# Inferring strip length and edge loss from conductance and noise in undoped graphene

Two graphene strips share one unknown length $L$ of undoped material between heavily doped leads. Their drawn widths $D$ are known. Each conducting width is $W=D-w$, with the same unknown edge loss $w\ge 0$ in both strips. The task is to find $L$ and $w$, with their uncertainties, from conductance and shot noise.

## Premises

- The electrons are non-interacting and phase-coherent, and there is no disorder.
- The Fermi level in the strip lies at the Dirac point. Temperature and bias tend to zero.
- The doping of the leads tends to infinity.
- Both conducting widths end in metallic armchair edges, and $1\le W/L\le 4$.
- The Fano factor $F$ is defined by the noise power $2e|I|F$.

## Data

The values were made for this exercise and rounded as readings are. Conductance is given as $g=G/(e^2/h)$.

| Strip | $D$ (nm) | $g$ | $F$ |
|---|---|---|---|
| A | 140 | 2.24 | 0.107 |
| B | 300 | 4.40 | 0.329 |

The standard uncertainties are $u(g)=$ 0.02 and $u(F)=$ 0.005. All four errors are independent, and the drawn widths are taken as free of error.

## Forward model

**Modes.** A metallic armchair edge joins a wave $e^{iqy}$ in one valley to $e^{-iqy}$ in the other. The allowed values are $q_n=n\pi/W$ with $n=0,\pm1,\pm2,\dots$, and each $n$ counts once per spin. The valley Hamiltonians are $v(\sigma_xp_x\pm\sigma_yp_y)$, so both parts of a mode obey the same equation along the current direction $x$.

**Transmission.** At zero energy that equation is

$$-i\sigma_x\,\partial_x\psi+q_n\sigma_y\psi=0 .$$

Multiplying by $i\sigma_x$ gives $\partial_x\psi=q_n\sigma_z\psi$, hence $\psi(L)=e^{q_nL\sigma_z}\psi(0)$. In the infinitely doped leads, right- and left-movers have spinors proportional to $(1,1)$ and $(1,-1)$. With reflection amplitude $\rho$ and transmission amplitude $t$, matching at the two ends requires

$$e^{q_nL}(1+\rho)=t,\qquad e^{-q_nL}(1-\rho)=t .$$

Eliminating $\rho$ gives $t=1/\cosh(q_nL)$. With $r=W/L$,

$$T_n=\frac{1}{\cosh^2(n\pi/r)} .$$

**Observables.** Define $S_1=\sum_n T_n$ and $S_2=\sum_n T_n^2$, with $n$ running over all integers. The Landauer formula with two spins, and the shot-noise formula, give

$$g(r)=2S_1,\qquad F(r)=\frac{\sum_n T_n(1-T_n)}{\sum_n T_n}=1-\frac{S_2}{S_1}.$$

**Wide limit.** For $W\gg L$ the sums become integrals. Since $\int_0^\infty\cosh^{-2}a\,da=1$ and $\int_0^\infty\cosh^{-4}a\,da=2/3$,

$$S_1\to\frac{2r}{\pi},\qquad S_2\to\frac{4r}{3\pi},\qquad \sigma=\frac{GL}{W}\to\frac{4e^2}{\pi h},\qquad F\to\frac13 .$$

The density of transmission values, counting both signs of $n$, becomes $r/(\pi T\sqrt{1-T})$. This has the same $T$-dependence as Dorokhov's distribution for a many-channel, phase-coherent diffusive wire.

## Step 1: from readings to aspect ratios

For $n\ne0$ each $T_n$ grows with $r$:

$$T_n'=\frac{dT_n}{dr}=\frac{2\pi n}{r^2}\,T_n\tanh\frac{n\pi}{r}>0 .$$

So $g$ rises strictly with $r$, and a conductance fixes one aspect ratio. For the Fano factor,

$$F'(r)=\frac{1}{S_1^2}\sum_n T_n'\,\bigl(S_2-2T_nS_1\bigr).$$

For $r\le2$ and $n\ne0$, the product $2T_nS_1$ is at most its value for $n=1$ at $r=2$, which is 0.424. The $n=0$ mode alone makes $S_2\ge1$. Every term with $n\ne0$ is therefore positive, and $F$ also rises strictly in this range.

**Strip A.** The model gives $g(2)=$ 2.67, more than ten uncertainties above the reading. Hence $r_A<2$, where $F(r)=F_A$ has a single solution:

$$r_A=\text{1.527} .$$

**Strip B.** Solving $g(r)=g_B$ gives

$$r_B=\text{3.453} .$$

The choice of reading follows from the slopes at these two solutions. To first order, a reading error divided by the slope is the error in $r$.

| Strip | $dg/dr$ | $u(r)$ from $g$ | $dF/dr$ | $u(r)$ from $F$ |
|---|---|---|---|---|
| A | 0.684 | 0.029 | 0.233 | 0.021 |
| B | 1.26 | 0.016 | 0.0152 | 0.33 |

Noise gives the smaller error for A, and conductance gives the smaller error for B. The noise of B then serves as a check. The conductance of A, which enters the solution through the bound $r_A<2$ alone, gives a second one.

The plot below shows both errors in $r$ as functions of the aspect ratio, with the reading uncertainties held at $u(g)=$ 0.02 and $u(F)=$ 0.005. The curves cross between the two strips. Towards wide strips the error from noise rises steeply, because $F$ levels off at its limit $1/3$, while the error from conductance settles to a constant.

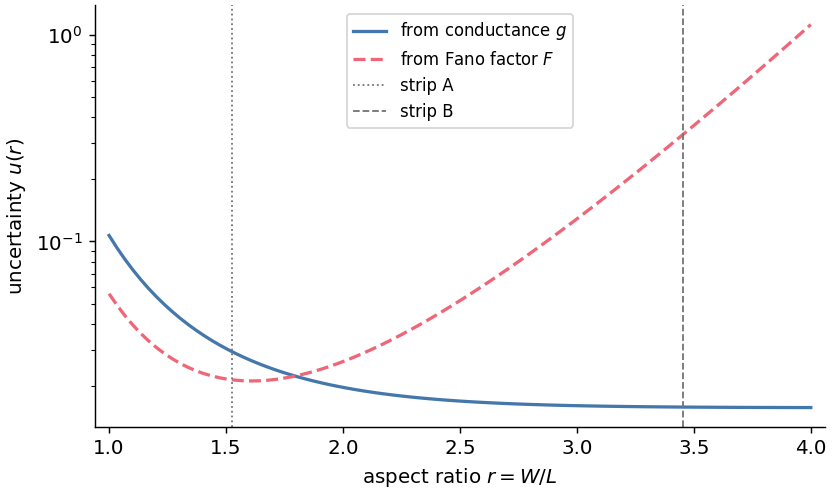

## Step 2: from aspect ratios to $L$ and $w$

The definitions give $D_A-w=r_AL$ and $D_B-w=r_BL$. Subtracting them removes $w$:

$$L=\frac{D_B-D_A}{r_B-r_A}=\text{83.1}\ \text{nm},\qquad w=D_A-r_AL=\text{13.1}\ \text{nm}.$$

The conducting widths are 127 nm and 287 nm.

## Step 3: carrying the errors through

Let $\Delta=r_B-r_A$. Differentiating the two results gives

$$dL=\frac{L}{\Delta}\,(dr_A-dr_B),\qquad dw=\frac{L}{\Delta}\,(-r_B\,dr_A+r_A\,dr_B).$$

The errors in $r_A$ and $r_B$ come from different readings, so they are independent. With $u_A=u(F)/F'(r_A)$ and $u_B=u(g)/g'(r_B)$,

$$u(L)=\frac{L}{\Delta}\sqrt{u_A^2+u_B^2},\qquad u(w)=\frac{L}{\Delta}\sqrt{r_B^2u_A^2+r_A^2u_B^2}.$$

The numerical values are $u(L)=$ 1.1 nm and $u(w)=$ 3.4 nm. The inferred edge loss is more than three uncertainties above zero.

The errors of $L$ and $w$ are not independent. Their covariance is

$$\operatorname{cov}(L,w)=-\frac{L^2}{\Delta^2}\,(r_Bu_A^2+r_Au_B^2),$$

which corresponds to a correlation coefficient of −0.949. A length that is too large goes with an edge loss that is too small. Any quantity computed from both must include this covariance.

## Checks with the other two readings

- **Conductance of A.** Solving $g(r)=g_A$ gives $r=$ 1.50. It differs from the noise value by less than the combined uncertainty of the two.
- **Noise of B.** The model at $r_B$ predicts $F=$ 0.327. The reading agrees within $u(F)$.

## The trap: using the wide limit for both strips

Replacing $g(r)$ by $4r/\pi$ for both strips would give $r_A=$ 1.76 and $r_B=$ 3.46. Step 2 would then return $L=$ 94.3 nm and $w=$ −25.9 nm. A negative edge loss contradicts the premise $w\ge0$.

The fault lies with strip A. Its $n=0$ mode has $T_0=1$ and contributes $g=2$ at any width, so the model conductivity $g(r_A)/r_A$ is 1.48 in units of $e^2/h$, above the limit $4/\pi=$ 1.27. For strip B the ratio $g_B/r_B$ is 1.27, within one percent of the limit.

## Result

| Parameter | Value (nm) | Standard uncertainty (nm) |
|---|---|---|
| Undoped length $L$ | 83.1 | 1.1 |
| Edge loss $w$ | 13.1 | 3.4 |